How the shapes of FeCl₄⁻ and ZnCl₄²⁻ respond to d count, bond length and spin in the σ-only angular overlap model

THE QUESTION

Counting each ligand as Cl⁻ makes FeCl₄⁻ a d⁵ complex and ZnCl₄²⁻ a d¹⁰ complex. Start from a model of these two ions and change one thing: add an electron, remove one, remove two, shorten the bonds, strengthen the σ interaction, or attach a fifth ligand. Does the preferred shape move, in which direction, and how far?

THE MODEL

Five degenerate metal d orbitals interact with N doubly occupied σ orbitals, one on each ligand. All ligands are at a distance R from the metal. The basis is orthonormal, and the ligand orbitals lie a gap Δ below the d orbitals. Metal s and p orbitals, π interactions and coupling between ligand orbitals are left out. A ligand along the unit vector (x, y, z) couples to d orbital i with the matrix element βFᵢ, where

  F(z²) = (3z² − 1)/2
  F(xz) = √3 xz,  F(yz) = √3 yz,  F(xy) = √3 xy
  F(x²−y²) = (√3/2)(x² − y²).

The five squares add up to 1 in any direction.

Collect the F values in a 5 × N matrix B, with one column per ligand, and define eσ = β²/Δ. To second order in β/Δ, the d levels rise by the eigenvalues of eσBBᵀ and the ligand levels fall by the eigenvalues of eσBᵀB. These two matrices have the same nonzero eigenvalues, so a d level raised by εᵢ has a filled partner lowered by εᵢ. With nᵢ electrons in the d level, the pair changes the energy by (nᵢ − 2)εᵢ. In terms of the hole numbers hᵢ = 2 − nᵢ, the stabilisation is

  W = ∑ hᵢεᵢ.   (1)

A larger W means a lower energy. We number the levels from the top, ε₁ ≥ … ≥ ε₅, list holes in that order, and put them as high as the total spin S allows.

Each column of B has unit length, so the trace gives

  ∑ εᵢ = N eσ.   (2)

Moving ligands at fixed R therefore redistributes a fixed total among the levels. If all five hole numbers are equal, W is independent of the angles.

We complete the energy with two terms:

  E = U − W − pJ.   (3)

U is the Coulomb repulsion of the ligands, taken as point charges q, and has the scale K = q²/(4πε₀R), with ε₀ the vacuum permittivity. The last term lowers the energy by J for each of the p pairs of d electrons with parallel spins. All other contributions are taken as independent of angles and spin at fixed R and d count.

For both ions we assume eσ = 0.6 eV, R = 2.2 Å, J = 0.8 eV and q = −1 in units of the elementary charge, which gives K = 6.55 eV. Parameters keep these values unless a change names them. Every number below belongs to this model, not to the real ions.

FROM TETRAHEDRON TO SQUARE

Place four ligands along (±sin θ, 0, cos θ) and (0, ±sin θ, −cos θ), and write u = cos²θ. The angle α = 2θ between the two ligands of either pair obeys cos α = 2u − 1. The tetrahedron has u = 1/3 and α = 109.5°; the square has u = 0 and α = 180°. All four-coordinate shapes compared below lie on this flattening path, 0 ≤ u ≤ 1/3.

The off-diagonal elements of BBᵀ cancel, so each level is eσ times a sum of F² over the ligands. In units of eσ:

  Orbital        On the path    Tetrahedron    Square
  x²−y²          3(1 − u)²      4/3            3
  xz, yz (each)  6u(1 − u)      4/3            0
  z²             (1 − 3u)²      0              1
  xy             0              0              0

On the path 1 − u ≥ 2u and 1 − u ≥ 1 − 3u ≥ 0, so the top level is ε₁ = 3(1 − u)²eσ. Define the preference for the square as P = W(square) − W(tetrahedron). Equation (1) gives, again in units of eσ:

  Configuration   Holes        W(square)   W(tetrahedron)   P
  d¹⁰             0 0 0 0 0    0           0                0
  d⁹              1 0 0 0 0    3           4/3              5/3
  d⁸, S = 1       1 1 0 0 0    4           8/3              4/3
  d⁸, S = 0       2 0 0 0 0    6           8/3              10/3
  d⁶, S = 2       1 1 1 1 0    4           4                0
  d⁵, S = 5/2     1 1 1 1 1    4           4                0
  d⁵, S = 3/2     2 1 1 1 0    7           16/3             5/3
  d⁴, S = 2       2 1 1 1 1    7           16/3             5/3

Two ligand pairs are separated by 2R√(1 − u) and four by R√(2 + 2u). Hence U = K g(u), with

  g(u) = (1 − u)^(−1/2) + 2√2 (1 + u)^(−1/2).

Both terms curve upward, and g′(1/3) = 0, so the repulsion is lowest at the tetrahedron. Flattening to the square costs

  C = K(1 + 2√2 − 3√6/2) = 1.01 eV,

and at fixed spin E(square) − E(tetrahedron) = C − P.

THE STARTING POINT

For d⁵ the sextet (S = 5/2), quartet (S = 3/2) and doublet (S = 1/2) have p = 10, 6 and 4. Relative to the sextet, the quartet pays 4J = 3.2 eV and gains at most 3eσ = 1.8 eV in W. The doublet pays 6J = 4.8 eV and gains at most 4eσ = 2.4 eV, because (1) and (2) limit W to 8eσ. The model FeCl₄⁻ is therefore high spin.

By (2), W = 4eσ for this ion and W = 0 for ZnCl₄²⁻ at any angles. Neither d shell prefers a shape. The repulsion makes both ions tetrahedral, with the square higher by C.

CHANGE 1: ADD AN ELECTRON TO FeCl₄⁻, KEEPING HIGH SPIN

Reasoning. The new electron fills a hole in the lowest level. With four ligands B has four columns, so BBᵀ has rank at most four and ε₅ = 0 in any geometry. Filling a hole of zero energy leaves W unchanged, so we predict no response.

Calculation. For high-spin d⁶, W = 4eσ − ε₅ = 2.4 eV along the whole path. The angle stays at 109.5°, and the square remains 1.01 eV higher.

CHANGE 2: REMOVE ONE ELECTRON FROM EITHER ION

Reasoning. The new hole enters the top level, so W increases by ε₁ both for d¹⁰ → d⁹ and for high-spin d⁵ → d⁴. Flattening raises ε₁ with a nonzero slope at the tetrahedron, where U is stationary. The angle α must open, and by the same amount in both cases.

Calculation. Let m be the number of extra holes in the top level, here 1, and put λ = m eσ/K. Up to a constant,

  E/K = g(u) − 3λ(1 − u)².

Differentiation gives

  d(E/K)/du = 6(1 − u)[λ − f(u)],   (4)

  f(u) = [√2 (1 + u)^(−3/2) − (1/2)(1 − u)^(−3/2)] / [6(1 − u)].

The slope of f follows from

  −6(1 − u)² f′(u) = (5/4)(1 − u)^(−3/2) + (1 − 5u)(1 + u)^(−5/2)/√2.

On the path the first term on the right is at least 5/4 and the second is at least −√2/3. Thus f falls steadily, from

  λc = f(0) = (2√2 − 1)/12 = 0.152

to zero at the tetrahedron. For λ < λc the energy has a single minimum, at f(u) = λ. For λ ≥ λc the minimum is the square.

To first order in λ, the shift is δu = −4λ/g″(1/3), with g″(1/3) = 81√6/64. Since δα = −2δu/sin α and sin α = 2√2/3 at the tetrahedron,

  δα = 128λ/(27√3), in radians.

Here λ = 0.0917, and the first-order opening is 14.4°. Solving f(u) = λ gives u = 0.170 and α = 131.3°, a larger opening of 21.8°. This minimum lies 0.189 eV below the tetrahedron. The preference P = (5/3)eσ = 1 eV compares the two ends of the path, whereas (4) locates the minimum between them.

CHANGE 3: REMOVE TWO ELECTRONS FROM ZnCl₄²⁻

Reasoning. With the spin fixed at S = 0, both holes of d⁸ sit in the top level, and the drive to flatten is twice that of d⁹. With S = 1, the second hole must enter ε₂, which is 4/3 in the tetrahedron and 1 in the square, in units of eσ. That hole reduces the preference below the d⁹ value.

Calculation. For S = 0, W is 6eσ in the square against (8/3)eσ in the tetrahedron, so P = (10/3)eσ = 2 eV. With m = 2, λ = 0.183 exceeds λc. The minimum is the square, which lies P − C = 0.991 eV below the tetrahedron of the same spin. For S = 1, P = (4/3)eσ = 0.800 eV is smaller than C, and the square lies 0.209 eV above the tetrahedron. At the same d count, the two spins order the two shapes oppositely.

The plot below follows the energy along the flattening path at eσ = 0.6 eV and K = 6.55 eV, with each configuration measured from its own tetrahedron. As the top level gains no, one and two extra holes, the minimum moves from 109.5° (d¹⁰, high-spin d⁵) through 131.3° (d⁹, high-spin d⁴) to the square (d⁸, S = 0). The d⁸ curve with S = 1 is lowest at a slightly flattened tetrahedron, and has a kink where z² overtakes xz and yz as the second level.

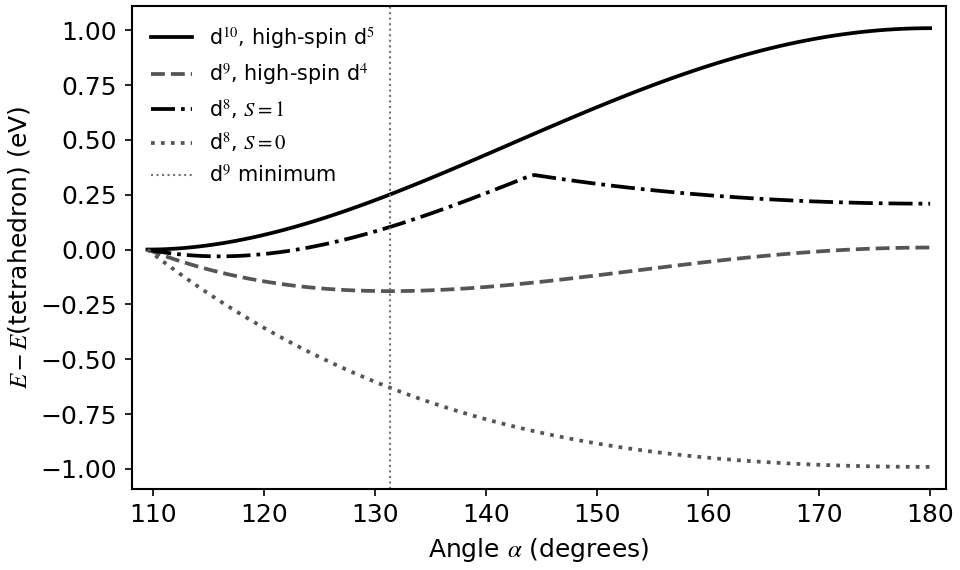

CHANGE 4: SHORTEN ALL BONDS BY 5 %

Reasoning. Assume eσ ∝ R^(−n) with n = 5, while K ∝ 1/R. For d¹⁰ and high-spin d⁵, P is zero for any eσ, so the angle stays fixed and the stronger repulsion raises the cost of flattening. For d⁹, λ ∝ R^(1−n) grows, so the complex flattens further.

Calculation. Now eσ = 0.775 eV and K = 6.89 eV. The conditions 3eσ < 4J and 4eσ < 6J still hold, so FeCl₄⁻ remains high spin. Both starting ions stay tetrahedral, and C rises by 5.3 % to 1.06 eV. For d⁹, λ becomes 0.113 and α opens from 131.3° to 140.1°. The d⁹ complex reaches the square when R has been multiplied by (λ/λc)^(1/(n−1)), with the original λ. That is a shortening of 11.9 %.

CHANGE 5: INCREASE eσ AT FIXED K AND J

Reasoning. ZnCl₄²⁻ has no holes and cannot respond. In FeCl₄⁻ the sextet stays tetrahedral, but the quartet has moved a hole from the bottom level to the top one. Its W is 4eσ + ε₁, so it follows (4) with m = 1 and drops relative to the sextet as eσ grows. We predict no change of shape up to a threshold, and then a jump in both spin and angle.

Calculation. If the quartet is square at the crossing, its energy above the tetrahedral sextet is 4J + C − 3eσ. This vanishes at

  eσ* = (4J + C)/3 = 1.40 eV,

which is 2.34 times the starting value. There λ = 0.214 exceeds λc, which confirms the square shape.

The doublet must also be checked. Its holes are 2 2 1 0 0, so W/eσ is the larger of 6(1 − u)(1 + 2u) and 8 − 18u(1 − u). The first expression is at most 27/4, which leaves the doublet at least 6J − (11/4)eσ* = 0.94 eV above the sextet. With the second, dE/du ≥ K g′(0) + 6eσ* = 6(eσ* − λcK) > 0, so the lowest point is the square, 6J + C − 4eσ* = 0.20 eV above the sextet. The ground state therefore switches at eσ* from S = 5/2 to S = 3/2, and α jumps from 109.5° to 180°.

CHANGE 6: ATTACH A FIFTH LIGAND

Compare a trigonal bipyramid with a square pyramid whose apical bond is at right angles to its four basal bonds. All five ligands have the same R, q and eσ, and z is the main axis.

Reasoning. Equal hole numbers still give no d-shell preference, so the repulsion decides for d¹⁰ and high-spin d⁵. If the shell is then changed to low-spin d⁶, with holes 2 2 0 0 0, W favours the shape that concentrates more of the total 5eσ in its top two levels.

Calculation. In units of eσ, the square pyramid has x²−y² at 4 × 3/4 = 3 and z² at 1 + 4 × 1/4 = 2. The bipyramid has z² at 2 + 3 × 1/4 = 11/4, and the degenerate pair xy and x²−y² shares the remainder, at 9/8 each. All other levels are zero.

The pyramid has eight ligand pairs at √2 R and two at 2R. The bipyramid has six at √2 R, three at √3 R and one at 2R. The repulsion of the pyramid is therefore higher by

  K(√2 − √3 + 1/2) = 1.19 eV.

In both shapes W = 0 for d¹⁰ and W = 5eσ for high-spin d⁵, so the five-coordinate zinc and iron models prefer the bipyramid by this amount.

For low-spin d⁶, W/eσ is 2 × 3 + 2 × 2 = 10 in the pyramid and 2 × 11/4 + 2 × 9/8 = 31/4 in the bipyramid. The difference, (9/4)eσ = 1.35 eV, exceeds the extra repulsion. The order reverses, and the square pyramid lies 0.16 eV below the bipyramid.